# Hot-carrier lifetime, gate geometry and body thickness

In the model used here, a transistor's peak drain-side field is set by the voltage across the high-field region and by a length that depends on gate geometry and body thickness. This guide turns that link into a lifetime ratio between two devices. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

The device is n-channel and biased in saturation. The elementary charge is $q>0$, so an electron has charge $-q$ and gains kinetic energy $q$ times the potential rise along its path. The coordinate $x$ runs from the saturation point, $x=0$, to the drain edge, $x=\ell$. The potential rise between these points is

$$U=V_D-V_{D\mathrm{sat}}>0 .$$

The body has thickness $t_s$ and permittivity $\varepsilon_s$. The gate insulator has thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. The electrostatic premises are:

- **E1.** The potential $\psi(x)$ is uniform over each cross-section of the body.
- **E2.** The insulator field is normal to the gated faces and uniform through the insulator. Corner fields are left out, and no flux crosses ungated faces.
- **E3.** Between saturation point and drain, the mobile carriers drift at one constant mean velocity and the doping is uniform.
- **E4.** At the saturation point, the gate flux alone balances the body charge, so $\psi''(0)=0$.
- **E5.** The longitudinal field $E_s$ at the saturation point satisfies $\lambda E_s\ll U$, where $\lambda$ is the length found below. The gated body is uniform over the whole high-field region.

The damage premises are:

- **D1.** An electron does damage once it has gained the energy $\phi$ in a single collision-free flight that starts with no kinetic energy and runs along the field.
- **D2.** Collisions are independent, with probability $\delta/L_m$ in a short path $\delta$. Here $L_m$ is the mean free path.
- **D3.** The field along the damaging flight is taken equal to its peak value $E_m$.
- **D4.** Damage is an increasing function of the accumulated number of damaging electrons per unit gated area. Both devices have the same function, failure criterion, prefactor and current per unit gated width.

## 2. Gauss's law for a thin slice

Let $A$ be the cross-sectional area of the body and $p$ the length of its gated perimeter. Consider the slice between $x$ and $x+dx$.

The longitudinal field is $-\psi'$, so the net outward flux of displacement through the two end faces is $-\varepsilon_sA\psi''\,dx$. Let $V_G'$ be the gate voltage minus the flat-band voltage, on the same potential scale as $\psi$. By E2, the outward flux through the gated sides is $p\,\varepsilon_{ox}(\psi-V_G')\,dx/t_{ox}$. With net charge density $\rho$, Gauss's law gives

$$-\varepsilon_sA\,\psi''+\frac{p\,\varepsilon_{ox}}{t_{ox}}\,(\psi-V_G')=\rho A .$$

**Predict:** the current is steady. What does E3 say about how $\rho$ varies with $x$?

It does not vary. A steady current carried at constant velocity requires a constant number of carriers per unit length, and the doping is uniform too. The right-hand side is therefore the same everywhere in the region. At the saturation point, E4 gives

$$\frac{p\,\varepsilon_{ox}}{t_{ox}}\,\bigl(\psi(0)-V_G'\bigr)=\rho A .$$

Subtract this from the slice equation and write $u(x)=\psi(x)-\psi(0)$. Both the charge and the gate voltage cancel:

$$u''=\frac{u}{\lambda^2},\qquad \lambda^2=\frac{\varepsilon_s\,t_{ox}}{\varepsilon_{ox}}\,\frac{A}{p}.$$

The length $\lambda$ is the natural length of the device.

## 3. Counting the gates

**Predict:** a body of height $H$ and thickness $t_s$ is gated on one face, then on two opposite faces. By what factor does $\lambda$ change?

The area $A=Ht_s$ stays the same while $p$ goes from $H$ to $2H$. Thus $\lambda^2$ halves, and $\lambda$ falls by the factor $\sqrt2$. For a square body of side $t_s$ gated all round, $A=t_s^2$ and $p=4t_s$. The ratio $A/p$ in the three cases is $t_s$, $t_s/2$ and $t_s/4$, so

$$\boxed{\lambda=\sqrt{\frac{\varepsilon_s\,t_s\,t_{ox}}{g\,\varepsilon_{ox}}}},\qquad g=\frac{p\,t_s}{A}=\begin{cases}1&\text{single gate}\\2&\text{double gate}\\4&\text{square all-round gate.}\end{cases}$$

In a double-gate fin, $t_s$ is the fin width, the distance between the two gated faces.

## 4. The peak field

The equation for $u$ needs two conditions: $u(0)=0$ and $u'(0)=E_s$, where fields are now counted as magnitudes. The solution is

$$u=\lambda E_s\sinh\frac{x}{\lambda},\qquad u'=E_s\cosh\frac{x}{\lambda}.$$

The field grows with $x$, so its maximum lies at the drain edge, where $u=U$.

**Predict:** the length $\ell$ of the region is unknown. Which identity removes it from the expression for the peak field?

Use $\cosh^2=1+\sinh^2$. At the drain edge $\sinh(\ell/\lambda)=U/(\lambda E_s)$, which gives

$$E_m=\sqrt{E_s^2+\left(\frac{U}{\lambda}\right)^2}.$$

Under E5 the leading term is

$$\boxed{E_m=\frac{U}{\lambda}=\frac{V_D-V_{D\mathrm{sat}}}{\lambda}} .$$

The shape of the potential near the drain will be useful later. Let $s=\ell-x$ be the distance back from the drain edge. The solution with $u=U$ and slope magnitude $E_m$ at $s=0$ is

$$u=U\cosh\frac{s}{\lambda}-\lambda E_m\sinh\frac{s}{\lambda}\;\longrightarrow\;U e^{-s/\lambda},$$

where the last form uses $\lambda E_m=U$.

## 5. The lucky electron

Let $S(d)$ be the probability that an electron travels a distance $d$ without a collision. Divide $d$ into $n$ equal steps. By D2 the electron survives each one with probability $1-d/(nL_m)$, up to terms that vanish faster than $1/n$. Hence

$$S(d)=\lim_{n\to\infty}\left(1-\frac{d}{nL_m}\right)^n=e^{-d/L_m}.$$

By D3 the electron gains $qE_md$ over this distance. Setting the gain equal to $\phi$ gives the required path $d=\phi/(qE_m)$, and the probability of a damaging flight is

$$P=\exp\left(-\frac{\phi}{qL_mE_m}\right).$$

Since $\phi$ is an energy and $qL_mE_m$ is the energy gained over one mean free path, the exponent has no dimension.

**Predict:** a smaller $\lambda$ raises the peak field. Does it raise or lower $P$?

Insert $E_m=U/\lambda$:

$$P=\exp\left(-\frac{\phi\,\lambda}{qL_mU}\right).$$

A smaller $\lambda$ shortens the path needed to gain $\phi$, so it raises $P$.

## 6. From probability to lifetime

Let $j$ be the current per unit gated width and $K$ the common prefactor. After a time $t$, the accumulated number of damaging electrons per unit gated area is $KjPt$. By D4 the damage is $F(KjPt)$ with $F$ increasing. Failure at the damage level $N_c$ therefore occurs at a time $\tau$ given by

$$KjP\tau=F^{-1}(N_c).$$

**Predict:** suppose damage grows as a power of time, $F(z)\propto z^m$ with $m>0$. Does $m$ appear in the lifetime ratio of two devices?

It does not. The right-hand side is the same number for both devices, whatever the common function $F$. With equal $K$ and $j$,

$$P_1\tau_1=P_2\tau_2,\qquad \frac{\tau_2}{\tau_1}=\frac{P_1}{P_2}.$$

For equal $\phi$, $L_m$ and $U$, taking the logarithm gives the scaling law:

$$\boxed{\ln\frac{\tau_2}{\tau_1}=\frac{\phi\,(\lambda_2-\lambda_1)}{q\,L_m\,(V_D-V_{D\mathrm{sat}})}}$$

The device with the longer natural length has the longer lifetime at equal $U$ and equal current per gated width. Body thickness enters through $\lambda\propto\sqrt{t_s}$. Differentiating $\ln\tau=\text{const}+\phi\lambda/(qL_mU)$ at fixed $g$ and fixed insulator gives

$$\frac{\partial\ln\tau}{\partial\ln t_s}=\frac12\,\frac{\phi\,\lambda}{qL_mU}.$$

Thinning the body thus shortens the lifetime under these conditions.

## 7. Two premises put to the test

### The field along the flight

D3 replaces a varying field by its peak value. The profile $u=Ue^{-s/\lambda}$ allows the path to be found without this replacement.

**Predict:** where should the shortest damaging flight end?

It ends at the drain edge, because the field is largest there. The potential rise over the last distance $d$ is $U(1-e^{-d/\lambda})$. Setting $q$ times this rise equal to $\phi$ gives

$$d=-\lambda\ln(1-\xi),\qquad \xi=\frac{\phi}{qU}<1 .$$

If this shortest path sets the damage probability, the lifetime ratio becomes

$$\ln\frac{\tau_2}{\tau_1}=-\ln(1-\xi)\,\frac{\lambda_2-\lambda_1}{L_m}.$$

The dependence on $\lambda_2-\lambda_1$ is unchanged. Since $-\ln(1-\xi)=\xi+\xi^2/2+\dots$, the boxed law is the leading term for $\phi\ll qU$. All terms of the series are positive, so the boxed law gives the smaller magnitude of the logarithm. For $\xi>1$, no flight within the region reaches $\phi$ from rest.

### The uniform cross-section

Now drop E1, but let the charge density at each point of the cross-section stay independent of $x$. The difference potential $u$ then obeys Laplace's equation in the body. For a double gate, measure $y$ from the mid-plane and try

$$u\propto\cos\frac{ky}{t_s}\,e^{-ks/t_s}.$$

Continuity of the normal displacement at $y=t_s/2$ requires $-\varepsilon_s\,\partial u/\partial y=\varepsilon_{ox}u/t_{ox}$, or

$$k\tan\frac k2=\beta,\qquad \beta=\frac{\varepsilon_{ox}t_s}{\varepsilon_st_{ox}} .$$

The smallest positive root gives the slowest decay, with length $t_s/k$. For $\beta\ll1$ the condition becomes $k^2=2\beta$, which returns the natural length with $g=2$.

A single gate, with $y$ measured from the ungated face, gives $k\tan k=\beta$ and hence $k^2=\beta$ in the same limit. In the square body, a product of two cosines gives a decay length $t_s/(\sqrt2\,k)$ with the double-gate condition on $k$, and the limit is $g=4$. The condition behind E1 is therefore $\beta\ll1$.

## 8. Numerical illustration: a double-gate fin 8 nm wide

Device 1 is a model double-gate fin of width 8 nm. Its insulator has an assumed thickness of 3 nm. The assumed relative permittivities are 12 for the body and 4 for the insulator. The drain is at 3.5 V, and the assumed saturation voltage is 0.5 V, so $U$ = 3 V. The assumed damage energy is 1 eV and the assumed mean free path is 3 nm. All results below belong to this model.

The natural length of the fin is

$$\lambda_1=\sqrt{\frac{\varepsilon_st_st_{ox}}{2\varepsilon_{ox}}}=6\ \text{nm},$$

and its peak field is 0.500 V/nm.

**Predict:** remove one gate and keep everything else. Does the lifetime rise or fall?

It rises, because $\lambda$ grows by $\sqrt2$. The table compares the fin with three alternatives at equal $U$, insulator and current per gated width. In each row, $\tau_2$ belongs to the device named there.

| Device 2 | $\lambda_2$ (nm) | $E_m$ (V/nm) | $\ln(\tau_2/\tau_1)$ | $\tau_2/\tau_1$ |
|---|---|---|---|---|
| Single gate, 8 nm body | 8.49 | 0.354 | 0.276 | 1.32 |
| Double gate, 12 nm fin | 7.35 | 0.408 | 0.150 | 1.16 |
| Square all-round gate, 8 nm side | 4.24 | 0.707 | −0.195 | 0.823 |

The two tests of section 7 show what the premises cost here. For the single-gate row, $\xi$ = 0.333, and the path through the varying field changes the logarithm from 0.276 to 0.336. Separately, $\beta$ = 0.889 for the 8 nm body. The slowest-decay lengths are 6.44 nm for the double gate and 9.71 nm for the single gate. Put into the boxed lifetime law, they give a logarithm of 0.364. In all three calculations the single-gate device outlives the 8 nm double-gate fin under the stated equal conditions.

The scaling law of section 6, boxed there, is plotted against the body thickness of device 2 for the three gate geometries. Device 1 remains the 8 nm double-gate fin, and both devices have $t_{ox}$ = 3 nm, relative permittivities 12 and 4, $U$ = 3 V, $\phi$ = 1 eV and $L_m$ = 3 nm. Each curve rises with thickness, and the lifetimes are equal at 4 nm for the single gate, 8 nm for the double gate and 16 nm for the square all-round gate, where $\lambda_2=\lambda_1$.

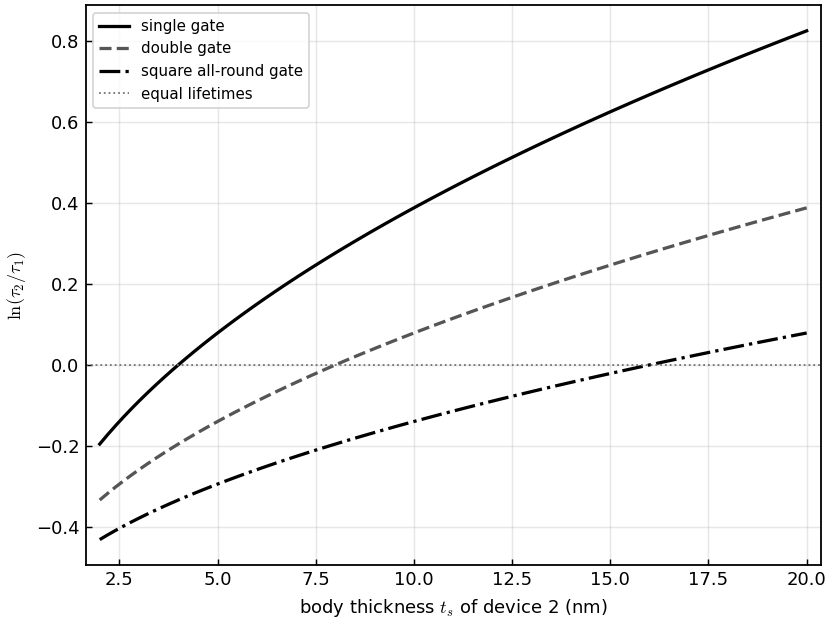

